# Rectification of a trace heavy impurity at finite reflux

**Question.** Nitrogen process gas carries a trace of oxygen, which is taken to be the less volatile component. Its vapour rises through $N$ ideal stages below a total condenser. Part of the condensate returns as reflux and the rest is the distillate.

(a) Find the ratio of the oxygen mole fraction in the entering vapour to that in the distillate.
(b) Find the reflux ratios for which this ratio grows without limit as stages are added.
(c) Find the number of stages needed for a prescribed ratio.
(d) Evaluate the results for a model column.

## Premises and conventions

1. The column section works in steady state. It has no feed, side draw, leak or chemical reaction between the vapour inlet below stage $N$ and the condenser.
2. Stages are numbered downwards, from $n=1$ at the top to $n=N$. The symbols $y_n$ and $x_n$ denote the oxygen mole fractions in the vapour and the liquid leaving stage $n$. The vapour entering stage $N$ from below has mole fraction $y_{N+1}$.
3. Each stage is ideal: the vapour and the liquid leaving it are in equilibrium.
4. The molar flow $V$ of vapour and the molar flow $L$ of liquid are the same throughout the section (constant molar overflow).
5. The condenser is total. The distillate, with molar flow $D$ and oxygen mole fraction $x_D$, therefore has the composition of the vapour leaving stage 1, and so has the reflux:
$$x_D=y_1 .$$
6. The reflux ratio is $R=L/D$, with $0<R<\infty$.
7. The relative volatility of nitrogen to oxygen,
$$\alpha=\frac{(1-y_n)/(1-x_n)}{y_n/x_n},$$
is constant over the section, and $\alpha>1$.
8. Oxygen is a trace component: $(\alpha-1)y_n\ll1$ on every stage.

The required quantity is the purification ratio
$$S_N=\frac{y_{N+1}}{x_D}.$$

## (a) The purification ratio

**Step 1: equilibrium of the trace component.** Clearing fractions in the definition of $\alpha$ gives
$$x_n(1-y_n)=\alpha y_n(1-x_n).$$
Collecting the terms in $x_n$ gives
$$x_n=\frac{\alpha y_n}{1+(\alpha-1)y_n}.$$
By premise 8 the denominator is replaced by 1, so that
$$x_n=\alpha y_n. \tag{1}$$
The liquid on each stage is richer in oxygen than the vapour leaving it, by the factor $\alpha$.

**Step 2: material balances.** Draw a boundary around the condenser and stages 1 to $n$. One stream enters, the vapour rising from below stage $n$. Two streams leave, the liquid from stage $n$ and the distillate. The total balance and the oxygen balance are
$$V=L+D,\qquad Vy_{n+1}=Lx_n+Dx_D .$$
With $L=RD$ the first gives $V=(R+1)D$. Dividing the second by $V$ then gives the operating line
$$y_{n+1}=\frac{R}{R+1}\,x_n+\frac{1}{R+1}\,x_D. \tag{2}$$

**Step 3: recurrence.** Insert (1) into (2), divide by $x_D$, and define
$$S_n=\frac{y_{n+1}}{x_D},\qquad A=\frac{\alpha R}{R+1}.$$
The result is
$$S_n=A\,S_{n-1}+\frac{1}{R+1},\qquad S_0=\frac{y_1}{x_D}=1. \tag{3}$$
The starting value expresses the total condenser. Since $A=\alpha L/V$, the factor $A$ compares the oxygen carried down by the liquid leaving a stage, $L\alpha y_n$, with the oxygen carried up by the vapour leaving it, $Vy_n$.

**Step 4: solution.** Repeated use of (3) suggests
$$S_N=A^N+\frac{1}{R+1}\sum_{k=0}^{N-1}A^k. \tag{4}$$
This is proved by induction. For $N=1$ it reads $S_1=A+1/(R+1)$, which is (3) with $S_0=1$. If it holds for $N$, then (3) gives
$$S_{N+1}=A^{N+1}+\frac{1}{R+1}\sum_{k=1}^{N}A^k+\frac{1}{R+1}
=A^{N+1}+\frac{1}{R+1}\sum_{k=0}^{N}A^k,$$
which is (4) for $N+1$.

Multiplying the sum in (4) by $A-1$ makes its intermediate terms cancel and leaves $A^N-1$. For $A\neq1$, therefore,
$$\boxed{\;\frac{y_{N+1}}{x_D}=A^N+\frac{A^N-1}{(R+1)(A-1)},\qquad A=\frac{\alpha R}{R+1}\;} \tag{5}$$

**Step 5: compact form.** Let $\rho=(\alpha-1)R$. Then
$$(R+1)(A-1)=\alpha R-R-1=\rho-1. \tag{6}$$
Putting (5) over this common denominator gives
$$S_N=\frac{(\rho-1)A^N+A^N-1}{\rho-1}=\frac{\rho A^N-1}{\rho-1}. \tag{7}$$

**Step 6: comparison with total reflux.** Recurrence (3) can be written as a weighted mean,
$$S_n=\frac{R}{R+1}\,(\alpha S_{n-1})+\frac{1}{R+1}\,(1).$$
The two weights are positive and add to 1. By (4), $S_{n-1}\ge1$ for $n\ge2$ if the preceding ratios do not decrease. That they increase follows from the differences of successive ratios. Equation (3) gives
$$S_{n+1}-S_n=A(S_n-S_{n-1}),\qquad S_1-S_0=\frac{\alpha R+1}{R+1}-1=\frac{\rho}{R+1},$$
and hence
$$S_n-S_{n-1}=\frac{\rho}{R+1}A^{n-1}>0. \tag{8}$$
Thus $S_{n-1}\ge S_0=1$, and $\alpha S_{n-1}>1$. The weighted mean lies below its larger member, so $S_n<\alpha S_{n-1}$. Applying this inequality $N$ times gives
$$S_N<\alpha^N\qquad(N\ge1,\ R<\infty).$$
As $R\to\infty$, $A\to\alpha$ and $1/(R+1)\to0$, so (4) gives $S_N\to\alpha^N$. At fixed $V$ the distillate flow $D=V/(R+1)$ then tends to zero.

## (b) Condition for purification without limit

Summing (8) from $n=1$ to $N$ gives
$$S_N=1+\frac{\rho}{R+1}\sum_{k=0}^{N-1}A^k .$$
Every added stage increases $S_N$. Whether the increase is bounded depends on the geometric series. By (6), $A-1$ has the same sign as $\rho-1$, which leaves three cases.

**Case $R>1/(\alpha-1)$.** Here $\rho>1$ and $A>1$. The increments grow geometrically, and $S_N\to\infty$ as $N\to\infty$.

**Case $R=1/(\alpha-1)$.** Here $\rho=1$, $A=1$ and $R+1=\alpha/(\alpha-1)$. All increments are equal, and
$$S_N=1+N\,\frac{\alpha-1}{\alpha}. \tag{9}$$
The ratio again grows without limit, now linearly in $N$.

**Case $R<1/(\alpha-1)$.** Here $\rho<1$ and $0<A<1$. Since $A^N\to0$, (7) gives the finite limit
$$S_\infty=\frac{1}{1-\rho}=\frac{1}{1-(\alpha-1)R}. \tag{10}$$

Purification without limit in $N$ therefore requires
$$\boxed{\;R\ge\frac{1}{\alpha-1}\;}$$
with geometric growth for the strict inequality and linear growth at equality.

The limit (10) also follows from a balance. If the vapour composition no longer changes from stage to stage, $y_{n+1}=y_n=y^*$, the oxygen balance becomes
$$Vy^*-L\alpha y^*=Dx_D .$$
Division by $D$ gives $y^*/x_D=1/(R+1-\alpha R)$, in agreement with (10). A positive solution requires $V>\alpha L$, which is the condition $A<1$.

## (c) Number of stages

Let the required ratio be $S^*>1$. For $\rho>1$, the condition $S_N\ge S^*$ in (7) becomes
$$\rho A^N\ge1+(\rho-1)S^* .$$
Both sides are positive and $\ln A>0$. Taking logarithms gives
$$N\ge N^*=\frac{1}{\ln A}\,\ln\!\left[\frac{1+(\rho-1)S^*}{\rho}\right]. \tag{11}$$
The required number of ideal stages is the smallest integer that satisfies (11).

## (d) Numerical illustration: oxygen in cryogenic nitrogen process gas

The model column has an assumed relative volatility $\alpha=$ 2.5, constant over the section. The prescribed reflux ratio is $R=$ 2. The entering vapour has an oxygen mole fraction of 10⁻⁶, and the distillate may contain at most 10⁻⁹. The results below belong to this model.

**Reflux condition.** The threshold is
$1/(\alpha-1)=$ 0.667.
The prescribed reflux ratio exceeds it, so the target can be reached with a finite number of stages.

**Stages.** The parameters of the recurrence are
$A=\alpha R/(R+1)=$ 1.67 and $\rho=(\alpha-1)R=$ 3.
The required ratio is $S^*=$ 1000. Equation (11) gives $N^*=$ 12.7, hence $N=$ 13 ideal stages.

**Product purity.** For this integer number of stages, (7) gives

$S_N=$ 1148,

and the distillate has the oxygen mole fraction

$x_D=y_{N+1}/S_N=$ 8.71 × 10⁻¹⁰.

This meets the specification. With one stage fewer the ratio is 689, which falls short of $S^*$.

**Balance check.** The composition of the liquid leaving the lowest stage can be calculated in two ways, which must agree if (7) solves recurrence (3). The overall oxygen balance (2) with $n=N$ gives
$$x_N=\frac{(R+1)y_{N+1}-x_D}{R},$$
with the value 1.500 × 10⁻⁶. Equilibrium (1) with $y_N=S_{N-1}x_D$ gives $x_N=\alpha S_{N-1}x_D$, with the value 1.500 × 10⁻⁶. The two agree.

**Trace premise.** By (8) the vapour mole fraction increases downwards, so $y_n<y_{N+1}$ on all $N$ stages. The term dropped from the equilibrium denominator is therefore smaller than $(\alpha-1)y_{N+1}=$ 1.50 × 10⁻⁶ on each stage.

**Effect of reflux.** At the prescribed reflux ratio, the fraction $D/V=1/(R+1)=$ 0.333 of the rising vapour flow is withdrawn as product. If the reflux ratio is lowered to 0.5, it lies below the threshold. Equation (10) then limits the purification ratio to 4, and the distillate mole fraction stays above 2.50 × 10⁻⁷ however many stages are added. The specification cannot be met at that reflux ratio.

The curve for $R=$ 2 crosses the required ratio $S^*$ at $N^*=$ 12.7, while the curve for $R=$ 0.5 flattens towards its limit $S_\infty=$ 4. Plotted is the purification ratio $S_N$ against the number of stages at fixed $\alpha=$ 2.5, for these two reflux ratios and for the threshold $R=1/(\alpha-1)$; the lines join the values at integer $N$. At the threshold the ratio keeps rising, but it is still far below $S^*$ at the right edge of the plot.

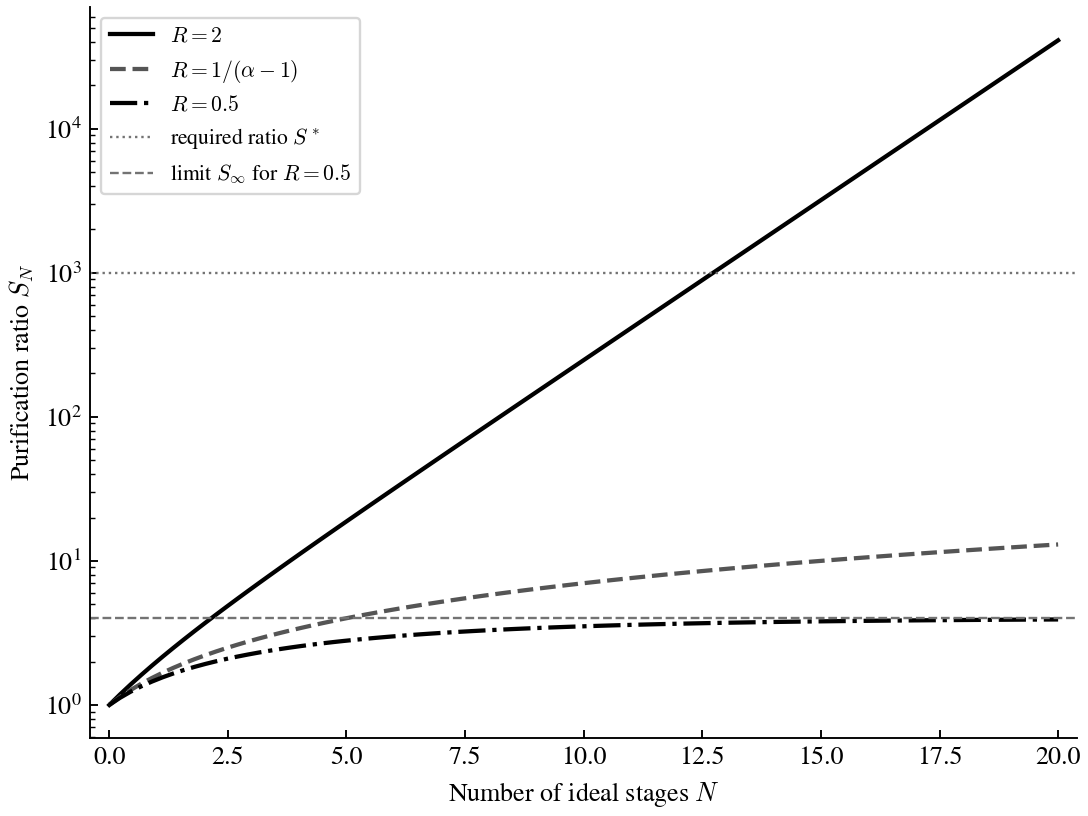

